# The largest spherical EUV source a tool can accept

A scanner or mask inspection tool of étendue $G$ cannot accept all the light collected over a solid angle $\Omega$ from a spherical source of radius $r$ unless $r\le\sqrt{G/(\pi\Omega)}$. The magnification of the collector does not appear in this bound. The first attempt below, which expects the magnification to reduce the étendue, is **wrong**. A radiance check exposes it, and a derivation at the mirror surface mends it.

## Setting and conventions

We use geometrical optics with refractive index 1 throughout. The étendue of a set of rays crossing a surface is

$$E=\iint\cos\psi\;dA\,d\omega , \tag{1}$$

where $dA$ is an element of the surface, $d\omega$ is an element of solid angle, and $\psi$ is the angle between the ray and the surface normal. Radiance $L$ is power per unit étendue. The steradian counts as a pure number, and every power refers to the EUV band that the tool uses.

**Source.** A laboratory Sn plasma is modelled as a sphere of radius $r$ whose surface has the same radiance $L$ at every point and in every outward direction. It therefore radiates isotropically. Each unit of surface area emits $\pi L$, so the total power is

$$P=4\pi r^2\cdot\pi L=4\pi^2r^2L . \tag{2}$$

We assume $P$ = 1 W.

**Losses.** The mirror reflectance and the transmission of the hydrogen buffer gas are combined in one factor, assumed to be $\eta$ = 0.5 for every ray. The model has specular reflection, no scattering in the gas, and no shadowing of the reflected beam by the source or by hardware. The numerical results belong to this model.

**Collector.** The mirror is a cap of an ellipsoid of revolution. The source is centred on one focus, F, and the tool entrance is centred on the other, F′. The cap surrounds the vertex nearest to F, at assumed distances $s_0$ = 100 mm from F and $s_0'$ = 500 mm from F′. We require $r<s_0$, so that the source lies inside the ellipsoid. Seen from F, the cap fills an assumed solid angle $\Omega$ = 1.5 sr. With $\Omega=2\pi(1-\cos\theta_c)$, its half-angle is $\theta_c$ = 0.706 rad.

Let a mirror point Q lie at distance $s$ from F and $s'$ from F′, and let $\theta$ be the angle at F between Q and the vertex. The ellipsoid obeys $s+s'=s_0+s_0'$. With the focal separation $d=s_0'-s_0$, the law of cosines gives $s'^2=s^2+d^2+2sd\cos\theta$. Solving these two equations,

$$s=\frac{2s_0s_0'}{s_0+s_0'+d\cos\theta},\qquad m\equiv\frac{s'}{s}=M_0-\left(M_0-\frac1{M_0}\right)u , \tag{3}$$

where $M_0=s_0'/s_0$ and $u=\sin^2(\theta/2)$. The ratio $m$ falls from $M_0$ = 5 at the vertex to $m_c$ = 4.43 at the rim.

A ray from F is reflected at Q towards F′, so the lines QF and QF′ make the same angle $i$ with the mirror normal. A patch $dA$ at Q thus subtends at the two foci the solid angles

$$d\Omega=\frac{\cos i\,dA}{s^2},\qquad d\Omega'=\frac{\cos i\,dA}{s'^2}=\frac{d\Omega}{m^2}. \tag{4}$$

Since $d\Omega=4\pi\,du$ for a ring of the mirror, and the rim lies at $u_c=\Omega/(4\pi)$, the whole mirror subtends at F′

$$\Omega'=4\pi\int_0^{u_c}\frac{du}{m^2}=\frac{\Omega}{M^2},\qquad M^2=M_0m_c=M_0^2(1-u_c)+u_c . \tag{5}$$

We call $M$ the effective magnification. Here $M$ = 4.70.

**Tool.** The mask inspection tool accepts a set of rays of étendue $G$ = 0.01 mm² sr. We assume that its entrance is a round aperture of radius $a$, normal to the axis, which takes rays up to an angle $\beta$ from the axis. We also assume that $\beta$ equals the half-angle of the mirror seen from F′. The rim lies at a distance $s\sin\theta_c=s'\sin\beta$ from the axis, so $\sin\beta=\sin\theta_c/m_c$ and $\beta$ = 0.147 rad. Equation (1) gives

$$G=\pi a^2\int_0^\beta 2\pi\cos\psi\sin\psi\,d\psi=\pi^2a^2\sin^2\beta , \tag{6}$$

which fixes $a$ = 217 µm. *Full acceptance* means that every ray reflected by the collector passes through this aperture within this cone.

## The wrong attempt

**The four lines that follow contain an error, and their result is wrong.**

**W1.** The sphere presents an area $\pi r^2$ in every direction, and the collector takes the solid angle $\Omega$. The étendue leaving the source is $\pi r^2\Omega$.

**W2.** The collector narrows the cone. At F′ the mirror subtends $\Omega'=\Omega/M^2$, which is 0.0678 sr in place of 1.5 sr.

**W3.** The narrower beam has a smaller étendue, so the tool receives

$$E_{\text{wrong}}=\pi r^2\,\Omega'=\frac{\pi r^2\Omega}{M^2}.$$

**W4.** Full acceptance requires this étendue to be at most $G$. The largest radius is then

$$r_{\text{wrong}}=M\sqrt{\frac{G}{\pi\Omega}}\qquad\text{(wrong)}.$$

On this reasoning a source of radius 217 µm would be fully accepted. An isotropic source sends the fraction $\Omega/(4\pi)$ of its power to the mirror, so the tool would be promised

$$P_{\text{promised}}=\eta P\,\frac{\Omega}{4\pi}, \tag{7}$$

or 59.7 mW.

## The symptom: a beam brighter than its source

The radiance theorem states that passive optics between media of equal refractive index cannot raise the radiance along a ray. In our model each ray arrives with radiance $\eta L$. Dividing the delivered power by the delivered étendue must therefore give $\eta L$.

Apply this check to the attempt. By Eqs. (2) and (7) the promised power is $\eta L\,\pi r^2\Omega$, so the mean radiance claimed at the entrance is

$$L_{\text{claimed}}=\frac{\eta L\,\pi r^2\Omega}{\pi r^2\Omega/M^2}=\eta M^2L . \tag{8}$$

At $r=r_{\text{wrong}}$ the source has a radiance of 0.539 W/(mm² sr), and the losses leave 0.270 W/(mm² sr). The attempt claims 5.97 W/(mm² sr). A lossy mirror would have made the beam 11.1 times as bright as the plasma that emitted it, which the theorem forbids.

The defect also shows without numbers. Keep $r$, $s_0$ and $\Omega$ fixed and move the second focus farther away. By Eq. (5), $M$ grows without limit, so $E_{\text{wrong}}$ tends to zero while the power stays the same. The attempt would deliver unlimited radiance from a source of fixed radiance.

## The faulty line

The error is in **W3**. It multiplies the area of the beam at the source, $\pi r^2$, by the solid angle of the beam at the second focus, $\Omega'$. In Eq. (1), area and solid angle belong to the same surface. A solid angle taken at F′ has to be paired with the area of the beam at F′, and the collector has enlarged that area.

W1 is correct, as the next section proves, and W2 is Eq. (5). W4 applies the right condition to the wrong étendue. A check of units cannot find the slip, because $M$ is a pure number. A trial with $M=1$ cannot find it either, because the spurious factor then equals 1.

## The mended derivation

### Step 1: the étendue collected

Evaluate Eq. (1) on the mirror. Seen from Q, the source fills a circular cone whose axis is the line QF and whose half-angle $\gamma$ obeys $\sin\gamma=r/s$. The ellipsoid is convex and contains the source, so this whole cone lies in front of the tangent plane at Q.

Describe a direction in the cone by its angle $\chi$ from the cone axis and its azimuth $\varphi$. Its angle to the mirror normal obeys $\cos\psi=\cos i\cos\chi+\sin i\sin\chi\cos\varphi$. The second term vanishes on integration over $\varphi$, leaving

$$\int_0^\gamma\!\!\int_0^{2\pi}\cos\psi\,\sin\chi\,d\varphi\,d\chi=\pi\sin^2\gamma\,\cos i .$$

The patch therefore receives the étendue

$$dE=\pi\,\frac{r^2}{s^2}\cos i\,dA=\pi r^2\,d\Omega ,$$

where the last step uses Eq. (4). Summing over the mirror gives

$$E=\pi r^2\Omega . \tag{9}$$

No small-angle approximation has been made in this step.

### Step 2: the image grows as the cone narrows

Take a ray that reaches Q at an angle $\chi$ to the line FQ. Its line passes F at a distance $b=s\sin\chi$. Reflection at Q preserves the angle between any two rays, so the reflected ray makes the same angle $\chi$ with the line QF′. It passes F′ at a distance

$$b'=s'\sin\chi=m\,b . \tag{10}$$

The rays that come from a sphere of radius $r$ about F and strike Q thus leave Q aimed at a sphere of radius $mr$ about F′. The ratio $m$ is the local magnification of the mirror.

Step 1 can now be repeated for the outgoing cone, with $mr$ in place of $r$ and $d\Omega'$ in place of $d\Omega$:

$$dE'=\pi(mr)^2\,d\Omega'=\pi m^2r^2\,\frac{d\Omega}{m^2}=dE . \tag{11}$$

The factor $m^2$ lost in solid angle is gained in area, patch by patch. For the whole mirror, Eqs. (4) and (5) give $\int m^2\,d\Omega'=\Omega=M^2\Omega'$. The image area averaged over $\Omega'$ is therefore $\pi M^2r^2$, and the mended form of W3 is

$$E'=\pi(Mr)^2\,\frac{\Omega}{M^2}=\pi r^2\Omega . \tag{12}$$

The flight from the mirror to the entrance plane leaves this value unchanged. The rays joining two surface elements a distance $\ell$ apart have the étendue $dA_1\cos\psi_1\,dA_2\cos\psi_2/\ell^2$, whichever of the two surfaces is used in Eq. (1). Absorption in the mirror and the hydrogen lowers the power on each ray and leaves the set of rays as it was.

The radiance check now succeeds: the power $\eta L\,\pi r^2\Omega$ divided by Eq. (12) is $\eta L$.

### Step 3: the acceptance condition

Under full acceptance, the delivered rays are a subset of the rays that the tool accepts. The integrand of Eq. (1) is not negative, so a subset cannot have more étendue than the whole set. Hence $\pi r^2\Omega\le G$, or

$$\boxed{\,r\le r_{\max}=\sqrt{\frac{G}{\pi\Omega}}\,} \tag{13}$$

For the inspection tool, $r_{\max}$ = 46.1 µm.

Condition (13) is necessary. It is not sufficient, because the beam must also fit the entrance in position and in angle separately. Our collector shows the difference. The cone reflected at the vertex covers a disc of radius $s_0'\tan\gamma$ in the entrance plane, which exceeds $s_0'\sin\gamma=M_0r$. At $r=r_{\max}$, the radius $M_0r$ is 230 µm, already larger than the aperture radius of 217 µm. With this collector and this entrance, a source of radius $r_{\max}$ is therefore not fully accepted.

## The size of the error

The attempt overstates the limiting radius by the factor $M$ = 4.70: it gives 217 µm where the bound is 46.1 µm. A source built to the wrong radius delivers the étendue $M^2G$ = 0.221 mm² sr. By Eq. (10) its image radius ranges from 0.959 mm for the rim of the mirror to 1.08 mm for the vertex. Both exceed the aperture radius of 0.217 mm.

To find the cost in power, note that every accepted ray has radiance $\eta L$, and that the accepted rays have an étendue no greater than either $E$ or $G$. The accepted power, and the fraction $f$ of the arriving power that it represents, therefore obey

$$P_{\text{acc}}\le\eta L\min(E,G),\qquad f=\frac{P_{\text{acc}}}{\eta LE}\le\min\!\left(1,\frac{r_{\max}^2}{r^2}\right). \tag{14}$$

At $r=r_{\text{wrong}}$ this gives $f\le1/M^2$, or at most 4.52 %. The tool was promised 59.7 mW and can receive at most 2.70 mW. An inspection that needs a fixed EUV energy at the entrance takes at least 22.1 times as long as planned.

The error grows with the magnification. The table keeps $G$, $\Omega$ and $s_0$ fixed and adds two other assumed values of $s_0'$.

| $s_0'$ (mm) | $M$ | Wrong limit (µm) | Bound $r_{\max}$ (µm) | Ceiling on $f$ at the wrong limit (%) |
|---|---|---|---|---|
| 200 | 1.91 | 87.9 | 46.1 | 27.5 |
| 500 | 4.70 | 217 | 46.1 | 4.52 |
| 1000 | 9.39 | 433 | 46.1 | 1.13 |

For any source larger than $r_{\max}$, Eqs. (2) and (14) give

$$P_{\text{acc}}\le\eta LG=\frac{\eta PG}{4\pi^2r^2}. \tag{15}$$

This ceiling contains neither $M$ nor $\Omega$. Reducing the collection angle to $G/(\pi r_{\text{wrong}}^2)$ = 0.0678 sr would bring the oversized source within condition (13), but the power arriving at the entrance would then be the same 2.70 mW. At fixed $G$ and $\eta$, raising the ceiling requires a higher source radiance. Emitting the same 1 W from a sphere of radius 46.1 µm raises the radiance by the factor $M^2$ and lifts the ceiling to 59.7 mW.

The promised power of Eq. (7) is compared below with the ceiling of Eq. (14) for sources of different radius, at fixed $P$ = 1 W, $\eta$ = 0.5, $\Omega$ = 1.5 sr and $G$ = 0.01 mm² sr. The two agree up to $r_{\max}$ = 46.1 µm, beyond which the ceiling falls as $1/r^2$. At $r_{\text{wrong}}$ = 217 µm, where the attempt still expects 59.7 mW, the ceiling has dropped by the factor $M^2$ to 2.70 mW.

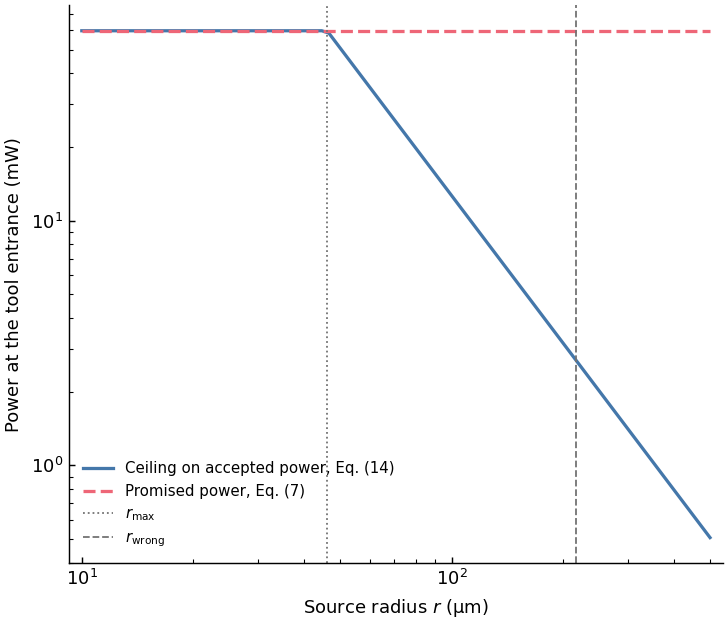

